# Silicon loss when oxide grows and dissolves at once

**Student:** In an ammoniacal peroxide clean, silicon oxidises while its oxide dissolves. Why should the thickness settle, instead of one process winning?

**Lecturer:** Because growth slows as the film thickens. Take a flat film of thickness $x$ and these premises:

- The peroxide solution holds the oxidant concentration at the outer face of the oxide at $C_s$.
- Oxidant crosses the oxide with diffusivity $D$, and its profile is steady at each moment.
- At the silicon it reacts at the rate $kC_i$ per area, where $C_i$ is the concentration there.
- The solution dissolves oxide at a speed $R_d$ that does not depend on $x$, and silicon leaves only by way of oxide.

That gives two nodes, the outer face and the interface, with one unknown concentration.

**Student:** Then the flux arriving must equal the flux reacting?

**Lecturer:** Yes:

$$\frac{D(C_s-C_i)}{x}=kC_i\quad\Rightarrow\quad C_i=\frac{C_s}{1+kx/D}.$$

Let $N$ be the number of oxidant molecules used per volume of oxide formed, and $\sigma=C_s/N$. The oxide grows at the speed

$$G(x)=\frac{kC_i}{N}=\frac{k\sigma}{1+kx/D}=\frac{B}{2x+A},\qquad A=\frac{2D}{k},\quad B=2D\sigma .$$

While oxide is present, its thickness therefore obeys

$$\frac{dx}{dt}=\frac{B}{2x+A}-R_d .$$

Setting the right side to zero gives

$$x^*=\frac12\left(\frac{B}{R_d}-A\right)=D\left(\frac{\sigma}{R_d}-\frac1k\right),$$

which is positive if $B/A=k\sigma>R_d$.

**Student:** Please put numbers in.

**Lecturer:** For a model bath I assume $D=$ 4 nm²/s, $k=$ 20 nm/s, $\sigma=$ 0.001 and $R_d=$ 0.004 nm/s. Then $A=$ 0.400 nm and $B=$ 0.00800 nm²/s. Bare silicon would oxidise at $B/A=$ 0.0200 nm/s, faster than the oxide dissolves, so a film survives. Its steady thickness is 0.800 nm.

**Student:** A steady state could still be unstable.

**Lecturer:** Differentiate the right side at $x^*$, where $2x^*+A=B/R_d$:

$$-\frac{2B}{(2x^*+A)^2}=-\frac{2R_d^2}{B}.$$

The slope is negative, so small deviations decay, with relaxation time

$$\tau=\frac{B}{2R_d^2}=\frac{D\sigma}{R_d^2}.$$

Here $\tau=$ 250 s.

**Student:** That is a linearisation. My wafer starts bare, which is no small deviation.

**Lecturer:** Then solve the full equation. Define the scaled deviation

$$y=\frac{(2x+A)R_d}{B}-1,$$

which vanishes at $x^*$. Since $B/(2x+A)=R_d/(1+y)$,

$$\frac{dy}{dt}=-\frac{1}{\tau}\,\frac{y}{1+y}.$$

For $y\neq0$, separating the variables and integrating from $y_0$ at $t=0$ gives

$$y\,e^{y}=y_0e^{y_0}e^{-t/\tau},\qquad y(t)=W_0\!\left(y_0e^{y_0}e^{-t/\tau}\right).$$

$W_0$ is the principal branch of the Lambert function, the inverse of $y\,e^y$ for $y\ge-1$. It is the right branch because $2x+A>0$ makes $y>-1$. As $t$ grows, the argument goes to zero and so does $y$. Every starting thickness $x\ge0$ thus leads to $x^*$ when $B/A>R_d$.

**Student:** And does $\tau$ keep its meaning?

**Lecturer:** It does at late times. Since $W_0(z)/z\to1$ as $z\to0$, the deviation approaches $y_0e^{y_0}e^{-t/\tau}$. The linearised equation from the same start would give $y_0e^{-t/\tau}$. The decay time agrees, while the amplitude differs by the factor $e^{y_0}$. For your bare wafer $y_0=$ −0.800, and the factor is 0.449.

**Student:** Now the silicon. If I supply more oxidant, surely I lose more of it?

**Lecturer:** Not in the steady state. Let $g$ be the thickness of silicon consumed per thickness of oxide formed. The silicon surface recedes at the speed $gG(x)$, and at $x^*$ we have $G=R_d$. The steady loss rate is therefore $gR_d$. With an assumed $g=$ 0.44, that is 0.00176 nm/s.

Double $\sigma$ at the same $R_d$, $D$ and $k$. The steady film thickens to 1.80 nm, and this throttles growth back to $R_d$. The steady loss rate stays the same, while $\tau$ doubles.

The plot below shows the growth speed $G(x)$ for $\sigma=$ 0.001 and for twice that value, with $D=$ 4 nm²/s, $k=$ 20 nm/s and $R_d=$ 0.004 nm/s held fixed. Each curve lies above the dissolution speed to the left of its crossing and below it to the right, so the film is driven to the crossing from either side. Doubling $\sigma$ moves the crossing from 0.800 nm to 1.80 nm, but growth there still equals $R_d$.

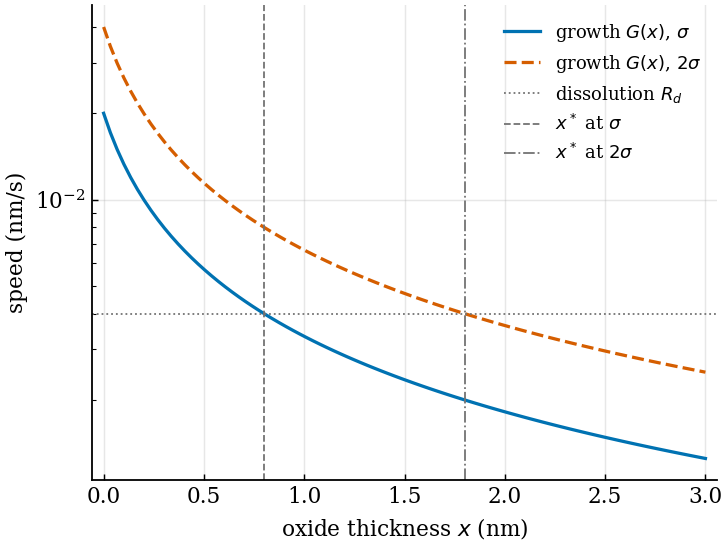

**Student:** But before the film has formed, the silicon oxidises faster than that.

**Lecturer:** Yes, and we can count the extra loss. While the film equation holds, $G=R_d+dx/dt$, so the silicon thickness lost up to time $t$ is

$$S(t)=g\left[R_dt+x(t)-x(0)\right].$$

For a clean of 600 s from a bare start, the Lambert solution gives $x=$ 0.766 nm, and the total loss is 1.39 nm. Of this, 0.337 nm is the silicon that went into the oxide still present.

**Student:** What if the bath dissolves oxide faster than bare silicon can form it? Your formula then gives a negative thickness.

**Lecturer:** A negative $x^*$ means that no steady film exists. For $B/A<R_d$, $G(x)\le B/A<R_d$ at every $x\ge0$, so any film shrinks. With $y_b=AR_d/B-1>0$ for the bare surface, the same integral gives the time to remove a film that starts at $y_0$:

$$t_b=\frac{B}{2R_d^2}\left[y_0-y_b+\ln\frac{y_0}{y_b}\right].$$

Move the wafer with its steady film of 0.800 nm to a second model bath with the same $A$ and $B$ but an assumed $R_d=$ 0.03 nm/s. The film is gone after 38.1 s.

**Student:** And from then on the silicon recedes at $gR_d$ with the new, larger $R_d$?

**Lecturer:** No. The solution cannot remove oxide that has not formed. At $x=0$ oxide forms at the speed $B/A$ and leaves at that same speed, so the loss rate is $gB/A=gk\sigma$. In the second bath this is 0.00880 nm/s, whereas $gR_d$ would have given 0.0132 nm/s.

**Student:** So the slower of the two steps sets the loss?

**Lecturer:** Yes, in the steady state: the rate is $g\min(R_d,B/A)$. Here is the general statement beside the two-node model, with the numbers of the baths above.

| Quantity | General form | Two-node model | Value |
|---|---|---|---|
| Condition for a film | $R_d<B/A$ | $R_d<k\sigma$ | met in the first bath |
| Steady thickness | $(B/R_d-A)/2$ | $D(\sigma/R_d-1/k)$ | 0.800 nm |
| Relaxation time | $B/(2R_d^2)$ | $D\sigma/R_d^2$ | 250 s |
| Loss rate with film | $gR_d$ | $gR_d$ | 0.00176 nm/s |
| Loss rate when bare | $gB/A$ | $gk\sigma$ | 0.00880 nm/s, second bath |

**Student:** The diffusivity appears in the thickness and in the relaxation time, but in neither loss rate.

**Lecturer:** With a film, the thickness adjusts until growth matches dissolution. Without one, there is no oxide to diffuse through. Diffusion therefore affects how much silicon is lost on the way to the steady state, but not the steady loss rate.